\section*{Problem and conventions}

An overdamped particle moves on a line in a potential $U(x)=U(x+L)$ that is continuous and piecewise smooth, with bounded slope. Its friction coefficient $\gamma$ is constant, the bath has temperature $T$, and a spatially uniform force $F(t)$ acts on it:
\begin{equation}\label{eq:langevin}
\gamma\dot x=-U'(x)+F(t)+\sqrt{2\gamma kT}\,\xi(t).
\end{equation}
Here $k$ is Boltzmann's constant and $\xi$ is Gaussian white noise with zero mean and covariance $\delta(t-t')$. Write $\beta=1/kT$ and $D_0=kT/\gamma$, and let $\mathrm E$ denote the average over the noise. Forces and velocities count as positive towards increasing $x$.

For a constant force define the tilted potential and the reduced force,
\begin{equation}\label{eq:tilt}
V(x)=U(x)-Fx,\qquad f=\beta FL,\qquad \beta V(x+L)=\beta V(x)-f .
\end{equation}
The drift velocity $v(F)$ is the limit of $\mathrm E[x(t)-x(0)]/t$ for $t\to\infty$. The rocking force is a square wave that equals $+A$ for a time $t_h$ and $-A$ for the next time $t_h$, and $f_A=\beta AL$. The adiabatic ratchet velocity $\bar v$ is the long-time mean velocity under this drive in the limit $t_h\to\infty$ at fixed $A$. The expansion in $A$ is made after this limit.

Define the cell integrals and the Lifson--Jackson coefficient,
\begin{equation}\label{eq:DLJ}
Z_\pm=\int_0^L e^{\pm\beta U(x)}\,dx,\qquad D_{\rm LJ}=\frac{D_0L^2}{Z_+Z_-},
\end{equation}
and, for a function $g$ of a separation $y$ between $0$ and $L$, the average
\begin{equation}\label{eq:avg}
\langle g\rangle=\frac{1}{Z_+Z_-}\int_0^L dx\int_0^L dy\;g(y)\,e^{\beta[U(x)-U(x-y)]}.
\end{equation}
At fixed $x$ the point $x-y$ runs through one period, so $\langle1\rangle=1$.

\textbf{To be shown.} The ratchet velocity is
\begin{equation}\label{eq:result}
\bar v=\frac{v(A)+v(-A)}{2}
=\frac{D_{\rm LJ}}{L}\left(\frac{AL}{kT}\right)^{2}\kappa+O(A^4),
\qquad \kappa=\left\langle\frac yL\right\rangle-\frac12 ,
\end{equation}
and it vanishes if $U$ is symmetric under a reflection.

\section*{Route 1: stationary Fokker--Planck current}

\textbf{Step 1. Reduction to one cell.} Let $F$ be constant. The probability density $P(x,t)$ belonging to \eqref{eq:langevin} obeys the Smoluchowski equation. Its coefficients are periodic, because $V'$ is periodic. The folded density $\rho(x,t)=\sum_nP(x+nL,t)$ therefore obeys the same equation,
\begin{equation}\label{eq:FP}
\partial_t\rho=-\partial_xJ,\qquad J=-D_0\left(\partial_x\rho+\beta V'\rho\right),
\end{equation}
and is periodic and normalised to one on the cell. Averaging \eqref{eq:langevin} over the noise gives
\begin{equation}\label{eq:meanvel}
\frac{d}{dt}\mathrm E[x]=-\beta D_0\int_0^L V'\rho\,dx=\int_0^L J\,dx ,
\end{equation}
since the integral of $\partial_x\rho$ over a period is zero. In a stationary state \eqref{eq:FP} makes $J$ independent of $x$, and the mean velocity is $LJ$.

\textbf{Step 2. The stationary density.} With an integrating factor the current reads
\begin{equation}
J\,e^{\beta V}=-D_0\,\frac{d}{dx}\left(e^{\beta V}\rho\right).
\end{equation}
Integrate from $z$ to $z+L$. On the right use $\rho(z+L)=\rho(z)$ and the shift property in \eqref{eq:tilt}:
\begin{equation}\label{eq:once}
J\int_z^{z+L}e^{\beta V(x)}\,dx=D_0\left(1-e^{-f}\right)e^{\beta V(z)}\rho(z).
\end{equation}
For $f=0$ this gives $J=0$. For $f\neq0$ put $x=z+y$ and solve for the density:
\begin{equation}\label{eq:rho}
\rho(z)=\frac{J}{D_0\,(1-e^{-f})}\int_0^L dy\;e^{\beta[U(z+y)-U(z)]}\,e^{-fy/L}.
\end{equation}
The right side is periodic in $z$, as required, and it is positive when $J$ has the sign of $f$.

\textbf{Step 3. Normalisation.} Integrate \eqref{eq:rho} over the cell. At fixed $y$ substitute $z=x-y$; the integrand is periodic, so the range of $x$ can be moved back to the interval from $0$ to $L$. The double integral becomes $Z_+Z_-\langle e^{-fy/L}\rangle$. Setting the integral of $\rho$ equal to one fixes $J$, and the stationary velocity $LJ$ is
\begin{equation}\label{eq:strat}
v(F)=\frac{D_{\rm LJ}}{L}\,\frac{1-e^{-f}}{\langle e^{-fy/L}\rangle}
=\frac{D_{\rm LJ}}{L}\,\frac{2\sinh(f/2)}{\langle e^{-f\sigma}\rangle},
\qquad \sigma=\frac yL-\frac12 .
\end{equation}
The second form follows on multiplying numerator and denominator by $e^{f/2}$. Both forms include the case $f=0$.

\textbf{Step 4. Expansion in the force.} Since $|\sigma|\le1/2$, the denominator is an entire function of $f$, equal to one at $f=0$. Hence $v$ has a convergent power series about $F=0$. With the moments $m_n=\langle\sigma^n\rangle$, of which $m_1=\kappa$,
\begin{equation}
\langle e^{-f\sigma}\rangle=1-\kappa f+\tfrac12m_2f^2-\tfrac16m_3f^3+O(f^4).
\end{equation}
The geometric series gives the reciprocal,
\begin{equation}
\frac1{\langle e^{-f\sigma}\rangle}=1+\kappa f+\left(\kappa^2-\tfrac12m_2\right)f^2
+\left(\kappa^3-\kappa m_2+\tfrac16m_3\right)f^3+O(f^4).
\end{equation}
Multiplication by $2\sinh(f/2)=f+f^3/24+O(f^5)$ yields
\begin{equation}\label{eq:series}
v(F)=\frac{D_{\rm LJ}}{L}\left[f+\kappa f^2+c_3f^3+c_4f^4+O(f^5)\right],
\end{equation}
with
\begin{equation}
c_3=\kappa^2-\frac{m_2}{2}+\frac1{24},\qquad
c_4=\kappa^3-\kappa m_2+\frac{m_3}{6}+\frac{\kappa}{24}.
\end{equation}
The first term is $\beta D_{\rm LJ}F$, so the linear mobility, defined as velocity per force, is $D_{\rm LJ}/kT$.

\textbf{Step 5. The slow square wave.} A diffusion on a circle with bounded drift and $D_0>0$ converges exponentially to a unique stationary density, uniformly in the initial state (Doeblin's theorem). By \eqref{eq:meanvel} the mean velocity is the average of a bounded function. A time $t$ after a switch it therefore differs from $v(\pm A)$ by at most $Ce^{-t/t_r}$, where the constants $C$ and $t_r$ are chosen to serve both signs of the force.

Integrating over a half period shows that the mean displacement differs from $v(\pm A)\,t_h$ by at most $Ct_r$. Add two successive half periods and divide by $2t_h$. The mean velocity $v_{\rm cyc}$ over any full cycle then satisfies
\begin{equation}\label{eq:bound}
\left|v_{\rm cyc}-\frac{v(A)+v(-A)}2\right|\le\frac{Ct_r}{t_h}.
\end{equation}
The limit $t_h\to\infty$ proves the first equality in \eqref{eq:result}. The odd powers in \eqref{eq:series} cancel between $+A$ and $-A$, which leaves
\begin{equation}\label{eq:even}
\bar v=\frac{D_{\rm LJ}}{L}\left[\kappa f_A^2+c_4f_A^4+O(f_A^6)\right].
\end{equation}
This is the second equality in \eqref{eq:result}, together with the coefficient of its remainder.

\textbf{Step 6. Reflection symmetry.} The weight of the separation $y$ in \eqref{eq:avg} is the $L$-periodic function
\begin{equation}
w(y)=\int_0^L e^{\beta[U(x)-U(x-y)]}\,dx .
\end{equation}
Suppose that $U(2x_0-x)=U(x)$ for some $x_0$. The substitution $x\to2x_0-x$ leaves $U(x)$ unchanged and turns $U(x-y)$ into $U(x+y)$. Thus $w(y)=w(-y)=w(L-y)$, the distribution of $\sigma$ is even, and $\kappa=0$. Moreover $\langle e^{-f\sigma}\rangle$ is then even in $f$. By \eqref{eq:strat} the velocity is odd in $F$, and $\bar v=0$ at every amplitude.

The converse is false. If $U(x+L/2)=-U(x)$, the substitution $x'=x-y+L/2$ turns $U(x)-U(x-y)$ into $U(x')-U(x'+y)$, so that again $w(y)=w(-y)$ and $\bar v=0$. A potential proportional to $\cos(2\pi x/L)+\sin(6\pi x/L)$ has this property. It has no mirror point, because its second term is odd about every mirror point of the first.

\section*{Route 2: first passages and renewal}

\textbf{Step 1. The embedded random walk.} Let $F$ be constant and start the particle at $x=0$. Record the first time at which it reaches $+L$ or $-L$. From that lattice point, record the first time at which it reaches one of the two neighbouring lattice points, and continue in this way. Each step has length $+L$ or $-L$, with probabilities $p_+$ and $p_-$, and a random duration of mean $\tau$.

By the strong Markov property and the periodicity of $V'$, the pairs formed by a step and its duration are independent and identically distributed. Between recorded times the particle stays within $L$ of the last recorded point. The renewal--reward theorem applies to such pairs when their means are finite, and it allows a step to be correlated with its own duration. It gives
\begin{equation}\label{eq:renewal}
v(F)=\frac{L\,(p_+-p_-)}{\tau}.
\end{equation}
The probabilities and the mean duration follow from boundary-value problems on the interval from $-L$ to $L$ for the backward operator of \eqref{eq:langevin},
\begin{equation}
\mathcal Lg=D_0\left(g''-\beta V'g'\right)=D_0\,e^{\beta V}\left(e^{-\beta V}g'\right)' .
\end{equation}

\textbf{Step 2. Step probabilities.} The probability $\Pi(x)$ of reaching $L$ before $-L$ from the starting point $x$ satisfies $\mathcal L\Pi=0$, with $\Pi(-L)=0$ and $\Pi(L)=1$. The solutions of the homogeneous equation are combinations of a constant and the scale function $S$, so
\begin{equation}
S(x)=\int_0^xe^{\beta V(x')}\,dx',\qquad
\Pi(x)=\frac{S(x)-S(-L)}{S(L)-S(-L)} .
\end{equation}
By \eqref{eq:tilt} the integrand on the left cell is $e^{f}$ times the integrand at the corresponding point of the right cell. Hence $S(-L)=-e^{f}S(L)$, and $p_+=\Pi(0)=e^f/(1+e^f)$. In symmetric form,
\begin{equation}\label{eq:split}
p_\pm=\frac{e^{\pm f/2}}{2\cosh(f/2)},\qquad \frac{p_+}{p_-}=e^{f},\qquad p_+-p_-=\tanh\frac f2 .
\end{equation}
The bias of a step is odd in $F$ and independent of $U$.

\textbf{Step 3. Mean duration of a step.} The mean exit time $\theta(x)$ satisfies $\mathcal L\theta=-1$ with $\theta(\pm L)=0$, that is, $(e^{-\beta V}\theta')'=-e^{-\beta V}/D_0$. Let $x_<$ and $x_>$ be the smaller and the larger of $x$ and $z$, and define
\begin{equation}
G(x,z)=\frac{[S(x_<)-S(-L)]\,[S(L)-S(x_>)]}{S(L)-S(-L)} .
\end{equation}
This function vanishes at $x=\pm L$, is continuous, and solves the homogeneous equation for $x\ne z$. Because $e^{-\beta V}S'=1$, the quantity $e^{-\beta V}\partial_xG$ jumps by $-1$ at $x=z$. It is therefore the Green function of the problem, and
\begin{equation}
\tau=\theta(0)=\frac1{D_0}\int_{-L}^{L}G(0,z)\,e^{-\beta V(z)}\,dz .
\end{equation}
For $z>0$ one has $G(0,z)=p_+[S(L)-S(z)]$, and for $z<0$ one has $G(0,z)=p_-[S(z)-S(-L)]$. Writing these differences as integrals gives
\begin{equation}
D_0\tau=p_+\int_0^Ldz\int_z^Ldx\;e^{\beta[V(x)-V(z)]}
+p_-\int_{-L}^0dz\int_{-L}^zdx\;e^{\beta[V(x)-V(z)]} .
\end{equation}
In the second term shift both variables by $L$, which leaves $V(x)-V(z)$ unchanged. The first term then covers the triangle $x>z$ of the square of side $L$, and the second covers the triangle $x<z$. Together,
\begin{equation}\label{eq:tau}
\tau(F)=\frac1{D_0}\int_0^Ldx\int_0^Ldz\;e^{\beta[U(x)-U(z)]}\,e^{-f(x-z)/L}\,p_{\operatorname{sgn}(x-z)} .
\end{equation}
This is finite and positive, as \eqref{eq:renewal} requires, and it is analytic in $f$ near zero.

\textbf{Step 4. Zero force.} At $f=0$ both probabilities equal $1/2$ and the double integral factorises:
\begin{equation}\label{eq:tau0}
\tau_0=\frac{Z_+Z_-}{2D_0}=\frac{L^2}{2D_{\rm LJ}} .
\end{equation}
The walk is now unbiased, with variance $L^2$ per step, and the mean number of steps in a long time $t$ grows as $t/\tau_0$. By Wald's second identity the mean square displacement grows as $L^2t/\tau_0=2D_{\rm LJ}t$. Thus $D_{\rm LJ}$ is the long-time diffusion coefficient without a force.

\textbf{Step 5. First-order change of the duration.} Let $\mathrm M$ denote the average over two independent points $x$ and $z$ of the cell, with densities $e^{\beta U(x)}/Z_+$ and $e^{-\beta U(z)}/Z_-$. Insert $p_\pm=\frac12(1\pm f/2)+O(f^3)$ into \eqref{eq:tau} and expand the exponential to first order:
\begin{equation}\label{eq:K}
\tau(F)=\tau_0\left[1-Kf+O(f^2)\right],\qquad
K=\mathrm M\!\left[\frac{x-z}{L}-\frac12\operatorname{sgn}(x-z)\right].
\end{equation}

\textbf{Step 6. The slow square wave.} At a switch the particle is somewhere in a cell. It reaches a lattice point after moving less than $L$, in a mean time that is bounded uniformly in its starting point, and from there the renewal sequence of Step 1 begins. The mean displacement in a half period, divided by $t_h$, therefore tends to $v(\pm A)$ as $t_h\to\infty$. The two half periods are equally long, so $\bar v$ is the arithmetic mean of these velocities. With \eqref{eq:renewal} and \eqref{eq:split},
\begin{equation}\label{eq:times}
\bar v=\frac L2\tanh\frac{f_A}{2}\left[\frac1{\tau(A)}-\frac1{\tau(-A)}\right].
\end{equation}
The net motion thus follows the sign of the force under which the steps are faster on average. The bracket is odd in $A$ and equals $2Kf_A/\tau_0+O(A^3)$, while the hyperbolic tangent equals $f_A/2+O(A^3)$. Using \eqref{eq:tau0},
\begin{equation}\label{eq:route2}
\bar v=\frac{L}{2\tau_0}Kf_A^2+O(A^4)=\frac{D_{\rm LJ}}{L}\,Kf_A^2+O(A^4).
\end{equation}

\textbf{Step 7. Identification of the coefficient.} At fixed $x$ put $y=x-z$ for $z<x$, and $y=x-z+L$ for $z>x$. As $z$ runs through the cell, $y$ covers the interval from $0$ to $L$ once, with unit Jacobian, and $U(z)=U(x-y)$ in both cases. The bracket in \eqref{eq:K} becomes
\begin{equation}
\frac{x-z}{L}-\frac12=\frac yL-\frac12\quad(z<x),\qquad
\frac{x-z}{L}+\frac12=\frac yL-\frac12\quad(z>x).
\end{equation}
Hence $K=\langle y/L\rangle-1/2=\kappa$, and \eqref{eq:route2} is the result \eqref{eq:result}.

If $U$ has a mirror point, place the origin of the lattice there, so that $U(L-x)=U(x)$. The map $(x,z)\to(L-x,L-z)$ preserves the weight in $\mathrm M$ and reverses the sign of the bracket in \eqref{eq:K}, so $K=0$. Applied to \eqref{eq:tau}, the same map gives $\tau(F)=\tau(-F)$, and \eqref{eq:times} then vanishes at every amplitude.

\section*{What each route assumes}

\textbf{Common premises.} Both routes start from \eqref{eq:langevin}: one coordinate, no inertia, constant friction, and Gaussian white noise whose strength corresponds to a single temperature $T>0$. The potential is static and periodic, with bounded slope. The force is uniform in space and spends equal times at $+A$ and $-A$. The limit $t_h\to\infty$ comes first and the expansion in $AL/kT$ second. Neither route expands in $U/kT$, so the coefficient $\kappa$ holds for any finite barrier height.

\textbf{Route 1} uses the forward equation, periodic boundary conditions for the folded density, and exponential convergence to the stationary state. It obtains the velocity at arbitrary constant force and then expands it. The coefficient $D_{\rm LJ}$ enters as $kT$ times the linear mobility. This route also supplies two conditions for using \eqref{eq:result} at finite amplitude and period when $\kappa\neq0$. By \eqref{eq:even}, the quartic term is small against the quadratic term when $|c_4|f_A^2\ll|\kappa|$. By \eqref{eq:bound}, a sufficient condition for a small relative error from the finite period is $Ct_r/t_h\ll|\bar v|$.

\textbf{Route 2} uses the backward equation with absorbing ends, the strong Markov property, and the renewal--reward theorem. It needs continuous paths in one dimension, so that the particle cannot skip a lattice point and every step starts from an equivalent position. It uses no stationary density. The coefficient $D_{\rm LJ}$ enters as the diffusion coefficient at zero force, and the second-order velocity comes from the first-order change of a mean exit time. Comparison of the two meanings of $D_{\rm LJ}$ proves the Einstein relation between the linear mobility and the long-time diffusion coefficient in the periodic potential.

\section*{Worked case: a sawtooth band edge}

Consider a model semiconductor with independent, nondegenerate electrons of charge $-q$, constant mobility $\mu$ and mean density $n$. Its conduction-band edge $U(x)$ is prescribed and does not respond to the electron density. Then $\gamma=q/\mu$ and $D_0=\mu kT/q$. A square-wave electric field of amplitude $\mathcal E$ gives $A=q\mathcal E$, and the mean electric current density is $j=-qn\bar v$.

Let $U$ rise linearly from $0$ to $U_0$ over the length $aL$ and fall linearly to $0$ over the length $bL$, with $a+b=1$. Put $u=\beta U_0$ and
\begin{equation}
\phi(\lambda)=\int_0^1(1-s)\,e^{\lambda s}\,ds=\frac{e^\lambda-1-\lambda}{\lambda^2}.
\end{equation}
On either flank the reduced height $h=U/U_0$ runs uniformly between $0$ and $1$. Hence $Z_\pm=L\int_0^1e^{\pm uh}dh$, and
\begin{equation}\label{eq:Dsaw}
D_{\rm LJ}=D_0\,\frac{u^2}{4\sinh^2(u/2)} .
\end{equation}

\textbf{Coefficient from Route 2.} In the average $\mathrm M$ each point lies on the rising flank with probability $a$, at position $aLh$, and on the falling flank with probability $b$, at position $L(1-bh)$. Independently of the flank, the heights $h_x$ and $h_z$ have densities proportional to $e^{uh_x}$ and $e^{-uh_z}$. Since $a^2-b^2=a-b$,
\begin{equation}
\mathrm M\!\left[\frac{x-z}{L}\right]=(a-b)\,\mathrm M[h_x-h_z]=(a-b)\left(\coth\frac u2-\frac2u\right).
\end{equation}
In the average of the sign, the two cases with points on different flanks cancel. Two points on the rising flank contribute $\operatorname{sgn}(h_x-h_z)$, and two on the falling flank contribute its negative. The regions $h_x>h_z$ and $h_x<h_z$ have weights $\phi(u)$ and $\phi(-u)$, so
\begin{equation}
\mathrm M[\operatorname{sgn}(x-z)]=(a-b)\,\frac{\phi(u)-\phi(-u)}{\phi(u)+\phi(-u)}
=(a-b)\,\frac{\sinh u-u}{2\sinh^2(u/2)} .
\end{equation}
Inserting both averages in \eqref{eq:K} gives
\begin{equation}\label{eq:ksaw}
\kappa=(2a-1)\,\frac{u\sinh u+u^2-4(\cosh u-1)}{4u\sinh^2(u/2)} .
\end{equation}
The numerator equals $\sum_{l\ge3}(2l-4)\,u^{2l}/(2l)!$ and is positive. At second order the electrons therefore drift in the direction that climbs the gentler flank, and the drift vanishes for the symmetric profile $a=1/2$. For small $u$ the leading term of $\kappa$ is $(2a-1)u^3/360$; for $u\to\infty$ it tends to $a-1/2$.

\textbf{Finite amplitude from Route 1.} Write \eqref{eq:strat} as $v=(D_0/L)(1-e^{-f})/Q$, where $L^2Q$ is the integral of $e^{\beta[V(x)-V(z)]}$ over $0<x<L$ and $x-L<z<x$. Along the two flanks $\beta V$ rises by $r_1=u-fa$ and falls by $r_2=u+fb$. Pairs of points on rising flanks contribute $a^2[\phi(r_1)+e^{-f}\phi(-r_1)]$ to $Q$. Pairs on falling flanks contribute $b^2[\phi(-r_2)+e^{-f}\phi(r_2)]$, and mixed pairs contribute $2ab(e^{r_1}-1)(1-e^{-r_2})/(r_1r_2)$. With $f=r_2-r_1$ the sum is
\begin{equation}\label{eq:Q}
Q=\left(\frac a{r_1}+\frac b{r_2}\right)^2(e^{r_1}-1)(1-e^{-r_2})
-(1-e^{-f})\left(\frac{a^2}{r_1}-\frac{b^2}{r_2}\right).
\end{equation}

\textbf{Numbers.} Take $T=300$ K and the assumed model parameters $L=500$ nm, $a=0.8$, $U_0=100$ meV, $\mu=100$ cm$^2$/(V s) and $n$ = 10¹³ cm$^{-3}$. Then $u=3.87$ and $D_0=2.59$ cm$^2$/s. Equations \eqref{eq:Dsaw} and \eqref{eq:ksaw} give $D_{\rm LJ}=0.843$ cm$^2$/s and $\kappa=0.0532$. The table lists the model's ratchet velocity from the quadratic term of \eqref{eq:result} and from $[v(A)+v(-A)]/2$ evaluated with \eqref{eq:Q}.

\begin{center}
\begin{tabular}{cccc}
$\mathcal E$ (V/cm) & $f_A$ & quadratic term (m/s) & all orders (m/s)\\
\hline
100 & 0.193 & 0.3354 & 0.3355\\
500 & 0.967 & 8.386 & 8.404\\
2000 & 3.87 & 134.2 & 133.8
\end{tabular}
\end{center}

At $\mathcal E=500$ V/cm the quadratic term gives the model a current density $j=-13.4$ A/m$^2$, directed against the electron drift.

The quadratic term follows the full ratchet velocity closely up to about 2000 V/cm, but at stronger fields it keeps growing while the full velocity passes through a maximum and falls. Both are plotted against the amplitude $\mathcal E$ for the sawtooth with $L=500$ nm, $a=0.8$, $U_0=100$ meV and $\mu=100$ cm$^2$/(V s) at $T=300$ K. The vertical lines mark $U_0/(qaL)=2500$ V/cm and $U_0/(qbL)=10000$ V/cm, where the tilt levels the gentle flank in one half period and the steep flank in the other, respectively.

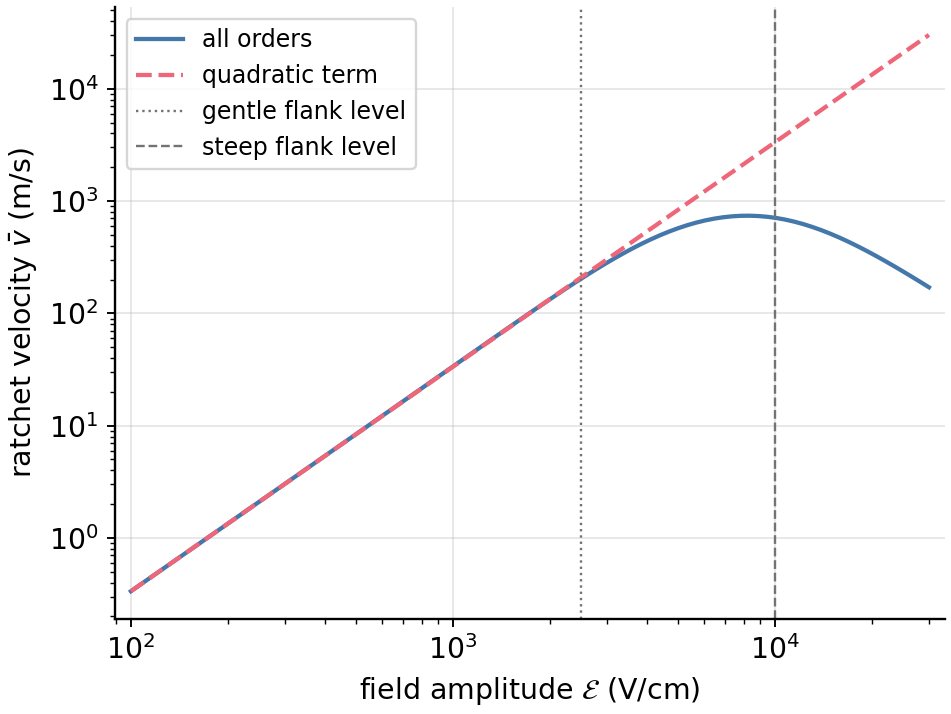

